# The first failure among many lognormal lifetimes

**Premises.** A system consists of $N$ links and fails when its first link fails. The link lifetimes $\tau_i$ are independent and share one lognormal law,

$$\ln\tau_i=\ln t_{50}+sX_i ,\qquad i=1,\dots,N .$$

The $X_i$ are standard normal variables, $t_{50}$ is the median lifetime of one link, and $s>0$ is the standard deviation of the natural logarithm of the lifetime. The system lifetime is $T=\min_i\tau_i$. Limits $N\to\infty$ are taken at fixed $t_{50}$ and $s$.

**Notation.** The normal density, the normal distribution function and the reduced time are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(x)\,dx,\qquad z=\frac{\ln(t/t_{50})}{s}.$$

A variable $x$ has the smallest-extreme-value (SEV) law of location $\mu$ and scale $b$ if its distribution function is $1-\exp(-e^{y})$ with $y=(x-\mu)/b$. The standard SEV law has $\mu=0$ and $b=1$.

A lifetime has the Weibull law if its distribution function is $F=1-\exp[-(t/\eta)^\beta]$. Equivalently, its logarithm is SEV with location $\ln\eta$ and scale $1/\beta$. The *Weibull plot* of any distribution $F$ shows $W=\ln[-\ln(1-F)]$ against $\ln t$. For a Weibull law it is a straight line of slope $\beta$.

## Problem 1. Quantiles of the first failure

Find the distribution function $F_N(t)$ of $T$, the time $t_{N,p}$ by which a fraction $p$ of systems has failed, and the median $\tilde t_N$.

**Solution.** One link survives to time $t$ with probability $1-\Phi(z)$. The system survives if all links do, and independence makes the probabilities multiply:

$$F_N(t)=1-[1-\Phi(z)]^N. \tag{1}$$

Set $F_N=p$ with $0<p<1$ and solve for $\Phi$:

$$t_{N,p}=t_{50}\exp(s\,z_{N,p}),\qquad \Phi(z_{N,p})=1-(1-p)^{1/N}. \tag{2}$$

The root is unique because $\Phi$ is strictly increasing. For $p=1/2$,

$$\boxed{\tilde t_N=t_{50}\exp(s\,z_N),\qquad \Phi(z_N)=1-2^{-1/N}.} \tag{3}$$

This holds for every $N\ge1$. One link gives $z_1=0$. The quantity $1-2^{-1/N}$ falls monotonically to zero with $N$, so $z_N$ falls monotonically to $-\infty$. For large $N$ the median of the system is therefore set by the far lower tail of the link distribution.

## Problem 2. The normal tail

Show that for $u>0$

$$\Phi(-u)=\frac{\varphi(u)}{u}\,J(u),\qquad 1-\frac1{u^2}<J(u)<1. \tag{4}$$

**Solution.** In the integral for $\Phi(-u)$ substitute $x=-u-v/u$, with $v$ running from $0$ to $\infty$. Then $|dx|=dv/u$ and

$$\frac{x^2}{2}=\frac{u^2}{2}+v+\frac{v^2}{2u^2}.$$

The first term gives the factor $\varphi(u)$, and the rest defines

$$J(u)=\int_0^\infty e^{-v}\exp\!\left(-\frac{v^2}{2u^2}\right)dv .$$

For $a>0$ one has $1-a<e^{-a}<1$. Apply this with $a=v^2/(2u^2)$ and use $\int_0^\infty e^{-v}dv=1$ and $\int_0^\infty v^2e^{-v}dv=2$. The bounds in (4) follow, and with them $J\to1$ as $u\to\infty$.

## Problem 3. Depth of the first failure in the tail

For $N\ge3$ define $u_N>0$ by

$$\Phi(-u_N)=\frac1N , \tag{5}$$

so that the expected number of failed links at $z=-u_N$ is one. Put $L_N=\sqrt{2\ln N}$. Find $u_N$ for large $N$ up to terms that vanish faster than $1/L_N$.

**Solution.** Drop the index $N$. By (5), $u\to\infty$ with $N$. Insert (4) in (5) and take logarithms:

$$u^2=L^2-\ln(2\pi u^2)+2\ln J(u).$$

Divide by $u^2$. The last two terms then vanish in the limit, so $u/L\to1$. Hence $\ln(2\pi u^2)=\ln(4\pi\ln N)+o(1)$, and

$$u^2-L^2=-\ln(4\pi\ln N)+o(1).$$

Now divide by $u+L$. This shows that $u-L$ is of order $(\ln L)/L$. Replacing the divisor by $2L$ thus changes the quotient by a term of order $(\ln L)^2/L^3$, which is $o(1/L)$. The result is

$$u_N=L_N-\frac{\ln(4\pi\ln N)}{2L_N}+o\!\left(\frac1{L_N}\right). \tag{6}$$

## Problem 4. The limit law

(a) Show that $\ln T$, suitably shifted and scaled, tends to the standard SEV law.

(b) Decide whether $L_N$ may replace $u_N$ in the scale and in the location.

(c) Find $z_N$ for large $N$.

**Solution.** (a) Write $u=u_N$ and define

$$\eta_N=t_{50}\,e^{-su},\qquad Y_N=\frac{u}{s}\ln\frac{T}{\eta_N}.$$

The event $Y_N\le y$ means failure by the reduced time $z=-w$, where $w=u-y/u$. For fixed $y$ and large enough $N$, $w$ is positive and (4) applies. Since $N=1/\Phi(-u)$,

$$N\Phi(-w)=\frac{\varphi(w)}{\varphi(u)}\,\frac{u}{w}\,\frac{J(w)}{J(u)}
=\frac{\exp[\,y-y^2/(2u^2)]}{1-y/u^2}\,\frac{J(w)}{J(u)} .$$

Both $u$ and $w$ diverge with $N$, so the right side tends to $e^y$. If $Nq_N\to a$, then $(1-q_N)^N\to e^{-a}$. Applied to (1), this gives

$$P(Y_N\le y)\to1-\exp(-e^{y}). \tag{7}$$

(b) Multiplying $Y_N$ by $L_N/u_N$, which tends to 1, leaves the limit unchanged (Slutsky's theorem). Therefore

$$\boxed{P\!\left(\frac{\sqrt{2\ln N}}{s}\ln\frac{T}{\eta_N}\le y\right)\to1-\exp(-e^{y}).} \tag{8}$$

In this sense $\ln T$ is asymptotically SEV with location $\ln\eta_N$ and scale $s/\sqrt{2\ln N}$. Equivalently, $T$ is asymptotically Weibull with characteristic life $\eta_N$ and slope $\sqrt{2\ln N}/s$.

The same replacement fails in the location. Using $t_{50}e^{-sL_N}$ for $\eta_N$ shifts the variable in (8) by

$$L_N(L_N-u_N)=\tfrac12\ln(4\pi\ln N)+o(1),$$

which diverges. Keeping both terms of (6) in the location leaves a shift that vanishes, and (8) survives.

(c) The limit in (7) is continuous and strictly increasing, so the median of $Y_N$ tends to its median, $y=\ln\ln2$. The median of $Y_N$ is $u_N(z_N+u_N)$. Hence

$$z_N=-u_N+\frac{\ln\ln2}{u_N}+o\!\left(\frac1{u_N}\right). \tag{9}$$

## Problem 5. The apparent Weibull slope

Define the apparent slope $\beta_N$ as the slope of the Weibull plot of $F_N$ at the median. Find it for finite $N$, show that $s\beta_N/\sqrt{2\ln N}\to1$, and tabulate it for $N=2^{10}$, $2^{17}$ and $2^{24}$.

**Solution.** Introduce the hazard and the cumulative hazard of one link in the variable $z$:

$$h(z)=\frac{\varphi(z)}{1-\Phi(z)},\qquad H(z)=-\ln[1-\Phi(z)]=\int_{-\infty}^z h(x)\,dx .$$

By (1), $-\ln(1-F_N)=NH$. With $dz/d\ln t=1/s$,

$$W=\ln N+\ln H(z),\qquad \frac{dW}{d\ln t}=\frac{h(z)}{s\,H(z)}. \tag{10}$$

Changing $N$ shifts the plot vertically and leaves its shape alone. The apparent slope depends on $N$ because the median moves along this one curve.

At the median, $1-\Phi=2^{-1/N}$ and $H=(\ln2)/N$, so

$$\beta_N=\frac{N\,2^{1/N}\varphi(z_N)}{s\ln2}. \tag{11}$$

For $N\ge2$, $z_N$ is negative. Eliminate $\varphi(z_N)$ with (4) and (3):

$$s\beta_N=|z_N|\cdot\frac{1}{J(|z_N|)}\cdot\frac{2^{1/N}-1}{(\ln2)/N}.$$

The last factor has the form $(e^a-1)/a$ with $a=(\ln2)/N$. Both it and $1/J$ exceed 1 and tend to 1. By (6) and (9), $|z_N|/L_N\to1$. Thus $s\beta_N>|z_N|$, and

$$\boxed{\beta_N\sim\frac{\sqrt{2\ln N}}{s}\qquad(N\to\infty),} \tag{12}$$

where $\sim$ means that the ratio tends to 1.

In the table, (3) and (5) are solved numerically, while (6) and (9) are used without their remainders. Equation (9) is evaluated with the root of (5). No entry depends on $s$ or $t_{50}$.

| $N$ | $u_N$, (5) | $u_N$, (6) | $z_N$, (3) | $z_N$, (9) | $s\beta_N$, (11) | $\sqrt{2\ln N}$ |
|---|---|---|---|---|---|---|
| $2^{10}$ | 3.097 | 3.123 | -3.204 | -3.216 | 3.475 | 3.723 |
| $2^{17}$ | 4.325 | 4.340 | -4.405 | -4.410 | 4.613 | 4.855 |
| $2^{24}$ | 5.295 | 5.305 | -5.361 | -5.364 | 5.537 | 5.768 |

In all three rows the asymptotic slope (12) exceeds the finite-$N$ slope (11). The excess falls from 7.1 % in the first row to 4.2 % in the last.

## Problem 6. Direction of the error in a Weibull projection

(a) Show that the Weibull plot of $F_N$ is strictly concave.

(b) A system of $N_0$ links has median $\tilde t_{N_0}$ and apparent slope $\beta_{N_0}$. Its plot is replaced by the tangent at the median, and the tangent is shifted by $\ln(N/N_0)$ to describe $N$ links. Compare the projected quantile with $t_{N,p}$.

**Solution.** (a) Differentiating $h$ gives $h'=kh$ with $k(z)=h(z)-z$. Hence $k'=h^2-zh-1$.

Consider a standard normal variable $X$ conditioned on $X>z$. Since $x\varphi(x)=-\varphi'(x)$, its mean is $h$. Integration by parts gives its second moment, $1+zh$. So

$$\operatorname{Var}(X\mid X>z)=1+zh-h^2=-k'(z).$$

This variance is positive, so $k$ is strictly decreasing. Using $h(-\infty)=0$,

$$k(z)H(z)<\int_{-\infty}^zk(x)h(x)\,dx=\int_{-\infty}^z h'(x)\,dx=h(z).$$

It follows that

$$(\ln H)''=\frac{h\,(kH-h)}{H^2}<0 .$$

By (10) the plot is strictly concave: it is steeper at earlier times. Because $z_N$ falls with $N$, the slope $\beta_N$ rises with every added link.

(b) A concave function lies on or below each of its tangents:

$$\ln H(z)\le\ln\frac{\ln2}{N_0}+\beta_{N_0}\ln\frac{t}{\tilde t_{N_0}} .$$

At $t=t_{N,p}$ the cumulative hazard is $H=-\ln(1-p)/N$. Insert this and solve for the time:

$$t_{N,p}\ \ge\ \tilde t_{N_0}\left[\frac{N_0}{N}\,\frac{-\ln(1-p)}{\ln2}\right]^{1/\beta_{N_0}}. \tag{13}$$

The right side is the projected quantile, since it is the time at which the shifted tangent reaches the failed fraction $p$. Equality holds when the bracket equals 1. Otherwise the Weibull projection underestimates the lifetime, whether it is made in system size, in failed fraction or in both.

## Problem 7. Lognormal cells from bias-temperature drift

Take the following model of an SRAM array at fixed supply voltage, temperature and stored data.

- Bias-temperature instability shifts the threshold voltage of the limiting transistor of cell $i$ by a magnitude $\Delta V_i=A_i\,(t/t_0)^n$, with a common exponent $n>0$ and a reference time $t_0$.
- The amplitudes $A_i$ are independent and lognormal over their whole range, with median $A_{50}$ and standard deviation $\sigma$ of $\ln A_i$.
- A cell fails when its shift reaches a margin $V_c$, the same for all cells.
- There is no redundancy or error correction, so the first cell failure is the array failure.

Find $t_{50}$ and $s$. Find the condition under which at most a fraction $p$ of arrays fails within a service time $t_m$.

**Solution.** Setting $\Delta V_i=V_c$ gives $\tau_i=t_0(V_c/A_i)^{1/n}$. The normal law is symmetric, so we may write $\ln A_i=\ln A_{50}-\sigma X_i$. Then $\ln\tau_i=\ln t_{50}+sX_i$ with

$$t_{50}=t_0\left(\frac{V_c}{A_{50}}\right)^{1/n},\qquad s=\frac{\sigma}{n}. \tag{14}$$

The cells thus meet the premises on the links. For $n<1$ the logarithmic spread of the lifetimes exceeds that of the amplitudes. By (11) and (12), the array slope is independent of $V_c$ and $A_{50}$ and grows as $(n/\sigma)\sqrt{2\ln N}$.

The requirement is $t_{N,p}\ge t_m$. Insert (14) in (2) and raise both sides to the power $n$:

$$V_c\ \ge\ A_{50}\left(\frac{t_m}{t_0}\right)^{n}\exp(-\sigma z_{N,p}). \tag{15}$$

The required margin is the median shift at the end of service times the statistical factor $\exp(-\sigma z_{N,p})$.

## Problem 8. Lifetime of an SRAM array

An array has $N=2^{24}$ cells. Assume the model parameters $A_{50}$ = 10 mV at $t_0$ = 1 yr, $n$ = 0.2, $\sigma$ = 0.15 and $V_c$ = 40 mV. All results below belong to this model. The target is a failed fraction of at most $p$ = 0.0001 after $t_m$ = 10 yr.

(a) Find the median array lifetime and the apparent Weibull slope, and compare them with the limit law.

(b) Decide whether the array meets the target.

(c) Compare the Weibull projections from a test block of $N_0=2^{10}$ cells and from the array's own median with the lognormal result.

(d) Find the margin, or else the amplitude spread, that just meets the target.

**Solution.** (a) From (14), $t_{50}$ = 1024 yr and $s$ = 0.75. Equation (3) gives $z_N$ = -5.361, so the median array lifetime is $\tilde t_N$ = 18.4 yr. It is shorter than the median cell lifetime by a factor of 55.8. Equation (11) gives $\beta_N$ = 7.38.

The limit law (8) has $\eta_N$ = 19.3 yr and slope $\sqrt{2\ln N}/s$ = 7.69. Its median $\eta_N(\ln2)^{s/L_N}$ is 18.4 yr, within 1 % of the value from (3). The location $t_{50}e^{-sL_N}$, rejected in Problem 4, would put the characteristic life at 13.5 yr.

(b) The service time corresponds to $z$ = -6.172. One cell has failed by then with probability $\Phi(z)$ = 3.4 × 10⁻¹⁰. By (1), the array has failed with probability 0.0056, which is 56 times the allowed fraction.

Equivalently, (2) gives $z_{N,p}$ = -6.781 and $t_{N,p}$ = 6.33 yr. The array misses the target although its median lifetime exceeds the service time.

(c) The test block has median 92.6 yr and apparent slope 4.63. Use (13) first with $N_0=2^{10}$, then with $N_0=N$.

| Method | Slope used | Array median (yr) | $t_{N,p}$ (yr) |
|---|---|---|---|
| Tangent at the test-block median | 4.63 | 11.4 | 1.69 |
| Tangent at the array median | 7.38 | 18.4 | 5.54 |
| Lognormal cells, (2) | varies, see (10) | 18.4 | 6.33 |

Both projections fall short of $t_{N,p}$, as Problem 6 requires. The shortfall is a factor of 3.75 from the test block and a factor of 1.14 from the array median.

The Weibull ordinate $W$ of the array is plotted against time for $N=2^{24}$, $t_{50}$ = 1024 yr and $s$ = 0.75, together with the two projections. The concave curve lies below both straight lines and touches them at the array median, 18.4 yr, and at the test-block median, 92.6 yr. The lines therefore reach the level of the allowed fraction $p$ too early, at 5.54 yr and 1.69 yr respectively, while the curve reaches it at 6.33 yr, still before the service time $t_m$.

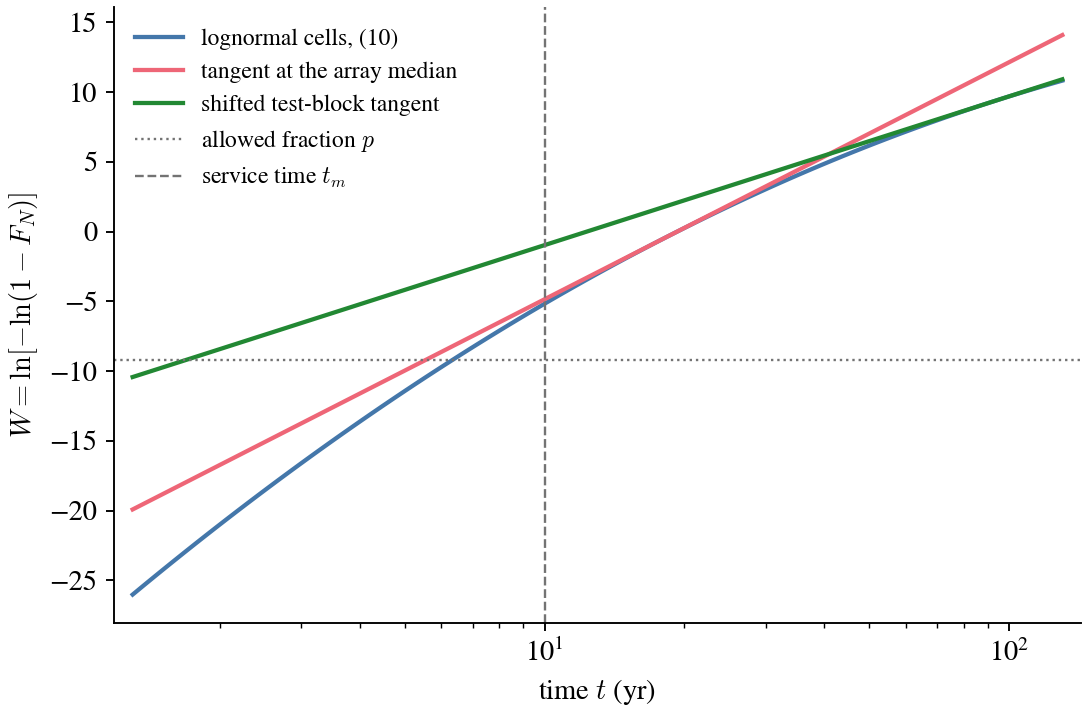

(d) The median shift at the end of service is 15.8 mV, and the statistical factor in (15) is 2.77. The target is met for $V_c\ge$ 43.8 mV. Raising the margin to this value multiplies every quantile by 1.58 and leaves the apparent slope unchanged.

If the margin stays at 40 mV, solve (15) for the spread instead, using $z_{N,p}<0$:

$$\sigma\le\frac{1}{|z_{N,p}|}\ln\!\left[\frac{V_c}{A_{50}}\left(\frac{t_0}{t_m}\right)^{n}\right].$$

The largest allowed spread is $\sigma$ = 0.137. With it the median cell lifetime is unchanged, the median array lifetime rises to 26.4 yr, and the apparent Weibull slope rises to 8.11.